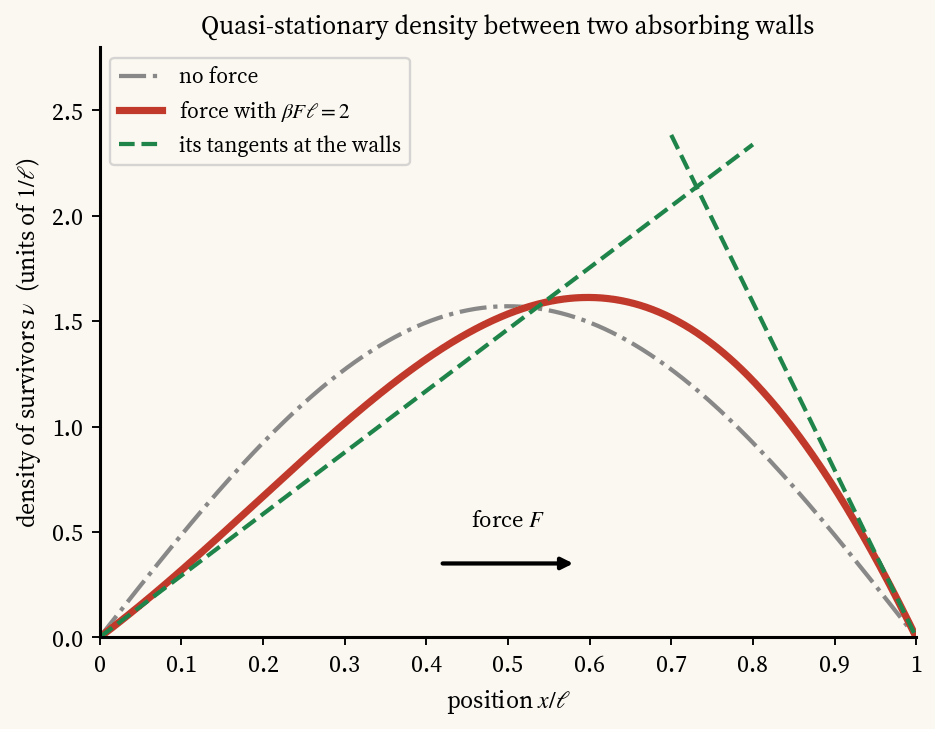

Overdamped particle, diffusivity $D$, uniform force, exact solution. The green tangents meet well to the right of the red maximum. Does that meeting point mean anything?

Call it $(x_*,h)$, with $x$ in units of $\ell$. The wall slopes are then $h/x_*$ on the left and $h/(1-x_*)$ on the right. Since $\nu=0$ at a wall, the drift carries nothing out there, and the loss is $D$ times the slope. The right wall's share of the exits is therefore

$$\frac{1/(1-x_*)}{1/x_*+1/(1-x_*)}=x_*.$$

So the share can be read straight off the position axis, below the crossing.

Check that the slopes account for all the loss. From the free ends of the tangents: left $2.34/0.8\approx2.9$, right $2.38/0.3\approx7.9$. Sum 10.8. The decay rate from the eigenvalue is $\pi^2+(\beta F\ell)^2/4=\pi^2+1=10.87$, in units of $D/\ell^2$. Good to reading accuracy, and the mean lifetime comes along with it: about $0.09\,\ell^2/D$.

The share holds for early and late exits alike, provided the start is drawn from the red curve: survivors keep that shape, so the odds never shift.

For the grey curve, symmetry puts the crossing at mid-interval. The sideways distance from there to the green crossing is what the force adds to the right wall's share: from 0.50 to about 0.73.